Two thin oxides are compared as layers between a metal and n-type germanium. They differ only in offset, the height of the oxide's conduction edge above germanium's. In the laboratory, the electron barrier $\phi$ could be found optically, by internal photoemission, and the contact resistance $R$ electrically, from the current at small voltage. Here both come from a model contact at 300 K with round parameter values, for oxide thicknesses $d$ up to 20 Å.

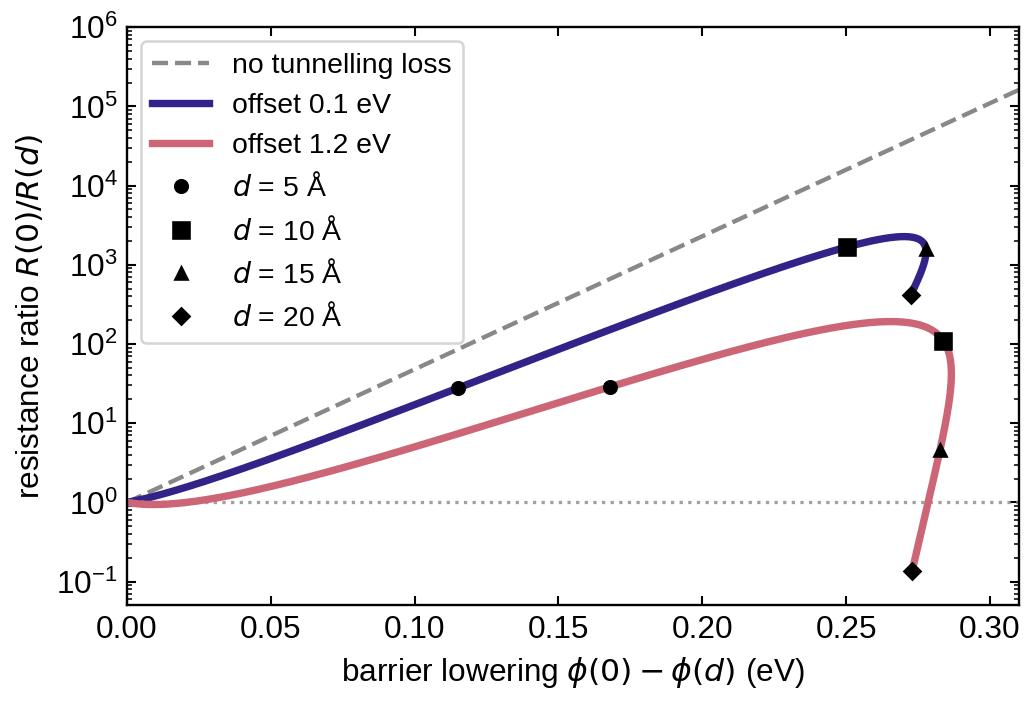

**Problem.** Use the resistances of the 20 Å films to predict how far apart the barriers of the two 5 Å films lie. Check the prediction on the horizontal axis.

**Relation.** Lowering the barrier increases the thermal supply of electrons, while tunnelling removes a fraction that grows with thickness. With decay rate $\beta$ and a transmission prefactor of one,

$$\ln\frac{R(0)}{R(d)}=\frac{\phi(0)-\phi(d)}{kT}-\beta d,\qquad kT=0.0259\ \text{eV}.$$

**Step 1: the diamonds.** They lie almost exactly one above the other, so the thermal terms cancel when the two equations are subtracted. Only tunnelling separates them. Reading heights of about $4\times10^2$ and $0.14$,

$$\Delta\beta\approx\frac{1}{20\ \text{Å}}\ln\frac{400}{0.14}\approx0.40\ \text{Å}^{-1},$$

with the larger rate belonging to the larger offset.

**Step 2: the circles.** These lie at nearly the same height, so now the left-hand sides cancel. The salmon film's extra barrier lowering must pay for its extra tunnelling loss:

$$\Delta\phi\approx kT\,\Delta\beta\,d=0.0259\times0.40\times5\approx0.052\ \text{eV}.$$

**Check.** Drop a vertical line from each circle to the energy axis and measure the spacing. It should match the prediction within reading accuracy, with the salmon circle on the right.

**What the result means.** A resistance measurement alone would call the two 5 Å contacts practically equal. Yet their barriers differ by about $2kT$, enough to change the thermal supply of electrons roughly sevenfold. Tunnelling hides that difference almost completely.